# Solution key: coupling ratio of a ring-shaped vertical floating gate

## Question

A gate-all-around memory cell has a conducting channel surface of radius $r_c$. Around it lie an SiO₂ tunnel layer, a polysilicon floating-gate ring of inner radius $r_1$, outer radius $r_2$ and height $h$, and an ONO interpoly layer of thickness $t_b$. The control gate faces the outer wall of the ring and both of its flat faces across this ONO layer.

Two test rings differ in height alone. All values below, dimensions and readings, were made for this exercise, and the readings are rounded as data are.

| Quantity | Value |
|---|---|
| channel radius $r_c$ | 20 nm |
| tunnel layer thickness $t_t$ | 8 nm |
| ONO thickness $t_b$ | 12 nm |
| height $h_1$ of the cell ring | 30 nm |
| height $h_2$ of the tall ring | 90 nm |
| coupling ratio $\alpha_1$ at height $h_1$ | 0.805 |
| coupling ratio $\alpha_2$ at height $h_2$ | 0.736 |
| capacitance $C_m$ of $N$ = 10⁶ parallel rings of height $h_1$ | 15.6 pF |

The standard uncertainty is $\sigma_\alpha$ = 0.001 for each coupling ratio and $\sigma_C$ = 0.1 pF for the capacitance. The three errors are independent, and the dimensions in the table are taken as exact.

The coupling ratio is $\alpha=\Delta V_{FG}/\Delta V_{CG}$, taken at fixed channel potential and fixed charge on the ring. $C_m$ is the small-signal capacitance between control gate and channel by way of the floating rings, with the direct capacitance between these two electrodes already subtracted.

Infer the outer radius $r_2$ and the relative permittivities $k_t$ of the tunnel layer and $k_b$ of the ONO layer. Derive their standard uncertainties.

## Premises of the model

- Channel surface, ring and control gate are equipotential conductors.
- The ONO stack is represented by one homogeneous dielectric with permittivity $\varepsilon_0k_b$, the same on the wall and on the flat faces.
- The field is radial in the two cylindrical gaps and axial in the two flat gaps. Edge fringes are neglected.

## (a) Capacitances and coupling ratio (5 marks)

**Tunnel gap.** A charge $Q$ on the inner wall gives, by Gauss's law, a radial field of magnitude $Q/(2\pi\varepsilon_0k_t h r)$. Integration from $r_c$ to $r_1=r_c+t_t$ gives the voltage, and hence

$$C_t=\frac{2\pi\varepsilon_0k_t h}{L_t},\qquad L_t=\ln\frac{r_1}{r_c}.$$

**Interpoly gap.** The control gate begins at radius $r_g=r_2+t_b$ on the outer side. The same integration gives the capacitance of the outer wall. Each flat face has area $\pi(r_2^2-r_1^2)$ and gap $t_b$. The wall and the two faces are in parallel, so

$$C_p=2\pi\varepsilon_0k_b\left[\frac{h}{L_g}+\frac{r_2^2-r_1^2}{t_b}\right],\qquad L_g=\ln\left(1+\frac{t_b}{r_2}\right).$$

**Ratio.** With fixed ring charge and fixed channel potential,

$$C_t\,\Delta V_{FG}+C_p(\Delta V_{FG}-\Delta V_{CG})=0
\quad\Rightarrow\quad \alpha=\frac{C_p}{C_p+C_t}.$$

## (b) A form linear in the inverse height (4 marks)

Let $y=\alpha/(1-\alpha)$. Then $y=C_p/C_t$, and the results of (a) give

$$y=A+\frac{B}{h},\qquad A=\frac{k_b}{k_t}\frac{L_t}{L_g},\qquad B=\frac{k_b}{k_t}\,L_t\,\frac{r_2^2-r_1^2}{t_b}.$$

The term $A$ comes from the outer wall and $B/h$ from the flat faces. Two heights fix both coefficients:

$$A=\frac{h_2y_2-h_1y_1}{h_2-h_1},\qquad B=\frac{h_1h_2(y_1-y_2)}{h_2-h_1}.$$

The readings give $y_1$ = 4.128 and $y_2$ = 2.788, hence $A$ = 2.118 and $B$ = 60.31 nm.

## (c) Outer radius (4 marks)

The quotient $G=B/A$ contains neither permittivity:

$$G=\frac{h_1h_2(y_1-y_2)}{h_2y_2-h_1y_1}=g(r_2),\qquad g(r)=\frac{r^2-r_1^2}{t_b}\ln\left(1+\frac{t_b}{r}\right).$$

**Uniqueness.** The derivative is

$$g'(r)=\frac{1}{t_b}\left[2r\ln\left(1+\frac{t_b}{r}\right)-\frac{(r^2-r_1^2)\,t_b}{r(r+t_b)}\right].$$

For $x>0$, $\ln(1+x)>x/(1+x)$. With $x=t_b/r$ the first term in the bracket therefore exceeds $2rt_b/(r+t_b)$, while the second is smaller than $rt_b/(r+t_b)$. Thus $g'>0$ for $r\ge r_1$. Since $g(r_1)=0$ and $g$ grows without bound, each $G>0$ belongs to one radius $r_2>r_1$.

Here $r_1$ = 28 nm and $G$ = 28.48 nm. The numerical root is

$r_2$ = 48.2 nm.

**Share of the flat faces.** In the ring of height $h_1$ they carry the fraction

$$f=\frac{B/h_1}{A+B/h_1}=\frac{G}{G+h_1}$$

of $C_p$, which is 0.487.

## (d) Permittivities (4 marks)

A step $\Delta V_{CG}$ moves the ring by $\alpha_1\Delta V_{CG}$ and so induces a charge of magnitude $C_t\alpha_1\Delta V_{CG}$ on the channel. Therefore $C_m=N\alpha_1C_t$. Together with $C_p/C_t=\alpha_1/(1-\alpha_1)$ this gives, per ring of height $h_1$,

$$C_t=\frac{C_m}{N\alpha_1},\qquad C_p=\frac{C_m}{N(1-\alpha_1)}.$$

The values are $C_t$ = 19.4 aF and $C_p$ = 80 aF. Solving the expressions of (a) for the permittivities,

$$k_t=\frac{C_tL_t}{2\pi\varepsilon_0h_1},\qquad k_b=\frac{C_p}{2\pi\varepsilon_0S},\qquad S(r_2)=\frac{h_1}{L_g}+\frac{r_2^2-r_1^2}{t_b}.$$

With $S$ = 263 nm the results are

$k_t$ = 3.91 and $k_b$ = 5.47.

**Check.** The coefficient $A$ gives the quotient $k_b/k_t=AL_g/L_t$ = 1.40, which agrees with the two values above. Inserted in the formulas of (a), the three inferred parameters return $\alpha_1$, $\alpha_2$ and $C_m$.

The coupling ratio $\alpha$ is plotted against the ring height $h$, with $r_2$ = 48.2 nm, $k_t$ = 3.91, $k_b$ = 5.47 and the tabulated $r_c$, $t_t$ and $t_b$ held fixed. The curve passes through both readings and falls with increasing height towards 0.679, the value for the outer wall alone. Its distance from that level is the gain in coupling from the flat faces, which is largest for short rings.

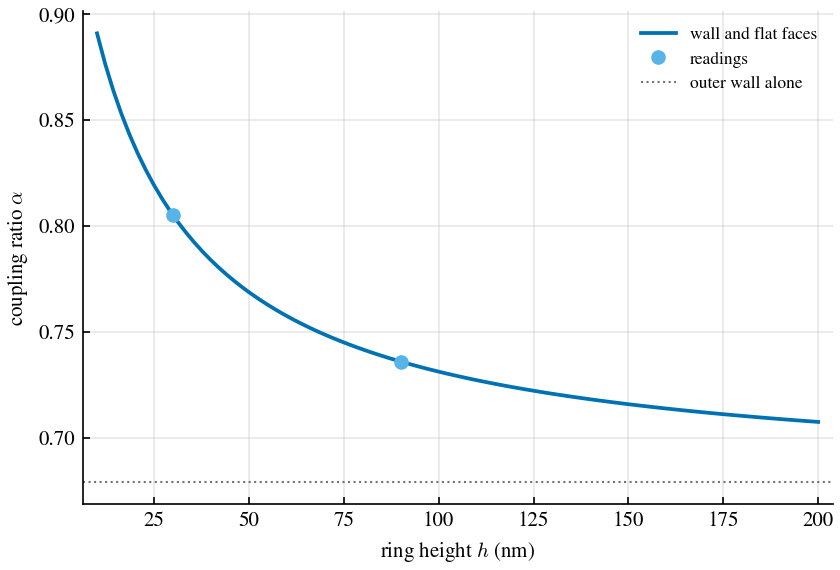

## (e) How errors in the data carry through (8 marks)

The errors are treated to first order.

**Outer radius.** Differentiation of $G$ with respect to $y_1$ and $y_2$ gives

$$dG=\frac{h_1h_2(h_2-h_1)}{(h_2y_2-h_1y_1)^2}\,(y_2\,dy_1-y_1\,dy_2).$$

From $y=\alpha/(1-\alpha)$ it follows that $dy/y=d\alpha/[\alpha(1-\alpha)]$. Hence

$$dG=K\left[\frac{d\alpha_1}{\alpha_1(1-\alpha_1)}-\frac{d\alpha_2}{\alpha_2(1-\alpha_2)}\right],\qquad K=\frac{h_1h_2(h_2-h_1)\,y_1y_2}{(h_2y_2-h_1y_1)^2}.$$

An error that multiplies $y_1$ and $y_2$ by the same factor cancels in $G$, and so leaves $r_2$ unchanged.

Since $dr_2=dG/g'(r_2)$, the sensitivities are

$$\rho_1=\frac{\partial r_2}{\partial\alpha_1}=\frac{K}{g'(r_2)\,\alpha_1(1-\alpha_1)},\qquad
\rho_2=\frac{\partial r_2}{\partial\alpha_2}=-\frac{K}{g'(r_2)\,\alpha_2(1-\alpha_2)}.$$

With $K$ = 115 nm and $g'(r_2)$ = 1.26, independent errors give

$$\sigma_{r_2}=\sigma_\alpha\sqrt{\rho_1^2+\rho_2^2},$$

which is 0.75 nm. For the share of the flat faces, $df=h_1\,dG/(G+h_1)^2$, so $\sigma_f$ = 0.0083.

**Tunnel permittivity.** Here $k_t\propto C_m/\alpha_1$, with a factor that contains none of the readings. Therefore

$$\left(\frac{\sigma_{k_t}}{k_t}\right)^2=\left(\frac{\sigma_C}{C_m}\right)^2+\left(\frac{\sigma_\alpha}{\alpha_1}\right)^2.$$

**ONO permittivity.** The reading $\alpha_1$ enters twice, directly through $C_p$ and indirectly through $r_2$. The logarithmic differential is

$$\frac{dk_b}{k_b}=\frac{dC_m}{C_m}+\frac{d\alpha_1}{1-\alpha_1}-\frac{S'}{S}\,dr_2,
\qquad S'=\frac{dS}{dr_2}=\frac{h_1t_b}{r_2(r_2+t_b)L_g^2}+\frac{2r_2}{t_b}.$$

Before squaring, $dr_2$ must be replaced by $\rho_1d\alpha_1+\rho_2d\alpha_2$, so that the two effects of $d\alpha_1$ are added with their signs:

$$\left(\frac{\sigma_{k_b}}{k_b}\right)^2=\left(\frac{\sigma_C}{C_m}\right)^2+\sigma_\alpha^2\left[\left(\frac{1}{1-\alpha_1}-\frac{S'}{S}\rho_1\right)^2+\left(\frac{S'}{S}\rho_2\right)^2\right].$$

The table shows the first-order change of each result when one reading is raised by its standard uncertainty.

| Reading raised | Change of $r_2$ (nm) | Change of $k_t$ (%) | Change of $k_b$ (%) |
|---|---|---|---|
| $\alpha_1$ | 0.59 | -0.12 | -1.84 |
| $\alpha_2$ | -0.47 | 0 | 1.90 |
| $C_m$ | 0 | 0.64 | 0.64 |

The root sum of squares of the last column is 2.7 %. In this column the two coupling ratios together contribute more to the variance than the capacitance does. For $k_t$ the capacitance contributes more than $\alpha_1$.

**Error to be marked down.** Treating $r_2$ and $\alpha_1$ as independent in the differential of $k_b$ gives 3.1 %. This overstates the uncertainty, because the direct and indirect effects of $\alpha_1$ have opposite signs.

## Final answer

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| outer radius $r_2$ | 48.2 nm | 0.8 nm |
| tunnel-layer permittivity $k_t$ | 3.91 | 0.03 |
| effective ONO permittivity $k_b$ | 5.47 | 0.15 |
| flat-face share $f$ of $C_p$ at height $h_1$ | 0.487 | 0.008 |

These are parameters of the model ring under the premises stated above. The uncertainties contain the errors of the three readings, with the tabulated dimensions held exact.